When the solid stops cancelling: HF against SF₄ on HfO₂

Student: The ladder says the solids cancel. Why ask what the fluoride looks like?

Lecturer: Because that is where they cancel. Per half mole of HfO₂ converted, which is one mole of O exchanged for 2 F:

½HfO₂ + 2HF → ½HfF₄ + H₂O
½HfO₂ + SF₄ → ½HfF₄ + SOF₂

Subtract the second reaction free energy from the first:

D = μ(H₂O) − 2μ(HF) − μ(SOF₂) + μ(SF₄)

The oxide drops out since it is the same reactant. The term ½μ(HfF₄) drops out on the assumption that both agents leave the same solid. Negative D ranks HF ahead.

Student: Both leave HfF₄. What is there to drop?

Lecturer: The HF couple contains hydrogen. Let a fraction y of the fluorine sites in its product hold OH, and keep the SF₄ product pure:

½HfO₂ + 2(1−y)HF → ½HfF₄₍₁₋y₎(OH)₄y + (1−2y)H₂O

Relative to pure fluoride, each substitution is F(solid) + H₂O → OH(solid) + HF. Let ε be its standard free energy, without the mixing entropy, and r = p(H₂O)/p(HF). For ideal gases at fixed pressures, random mixing and constant ε, one mole of sites adds

g(y) = y(ε − RT ln r) + RT[y ln y + (1−y) ln(1−y)]

Student: If ε is positive, OH costs energy. Surely that hurts HF.

Lecturer: Minimise before deciding. Setting dg/dy = 0 gives y/(1−y) = κ, with κ = r exp(−ε/RT). Inserting this y gives g = −RT ln(1+κ), which is negative for either sign of ε, since κ is positive. Half a mole of HfF₄ has two moles of fluorine sites, so D becomes D + δ, with

δ = −2RT ln(1+κ) ≈ −2RTκ to first order in κ.

Student: How large is it here?

Lecturer: Take 500 K, an assumed r = 0.5 and an assumed ε = 10 kJ/mol for the HfO₂ model. Then κ = 0.0451 and y = 0.0432. The first-order correction is −0.375 kJ/mol; the full logarithm gives −0.367 kJ/mol. These values belong to the model, not to measured hafnium fluoride.

Student: Then HF moves down by a fixed amount. You still have one ladder.

Lecturer: You would if ε were the same for every fluoride. But ε contains the solid's own free energies. Take a second model dioxide with an assumed ε = 5 kJ/mol, under the same gases. Its shift is −1.16 kJ/mol.

Student: Can that difference reverse a ranking?

Lecturer: Assume the gases give D = 0.8 kJ/mol, so the uncorrected ladder puts SF₄ ahead on both oxides. The corrected differences are 0.433 kJ/mol for the HfO₂ model and −0.363 kJ/mol for the second. SF₄ stays ahead on the first; HF leads on the second.

The corrected difference D + δ rises with ε and crosses zero at ε = 6.65 kJ/mol, between the two model oxides: HF leads to the left of the crossing, SF₄ to the right. The plot holds T = 500 K, r = 0.5 and D = 0.8 kJ/mol fixed, and the uncorrected D stays level above zero.

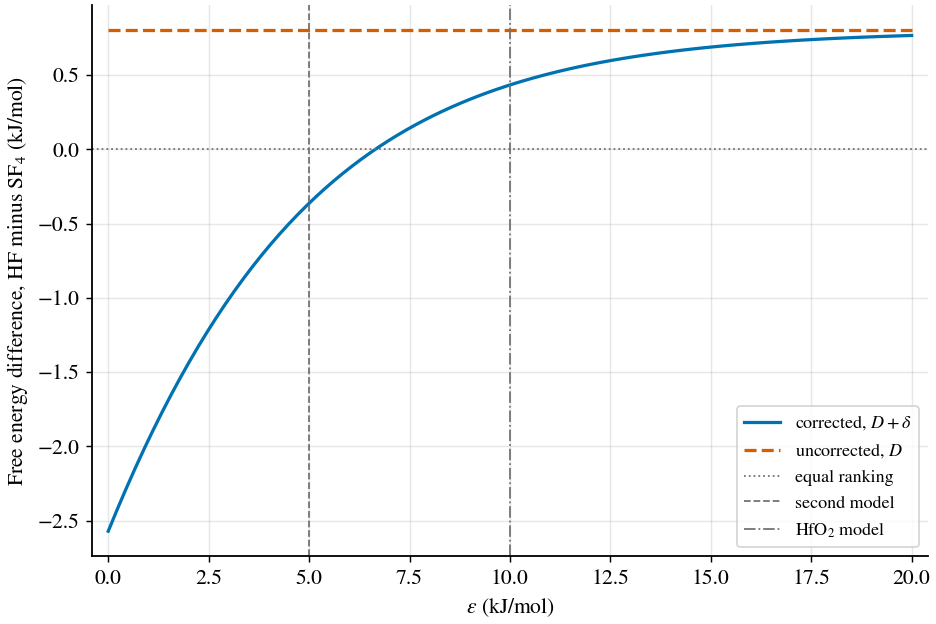

Student: So the gas couples fix D, but the solid fixes δ.

Lecturer: Together with T and r, yes. For two oxides the ranking can differ when D lies between their values of −δ. With pure fluoride from both agents, δ = 0 and the single ladder returns.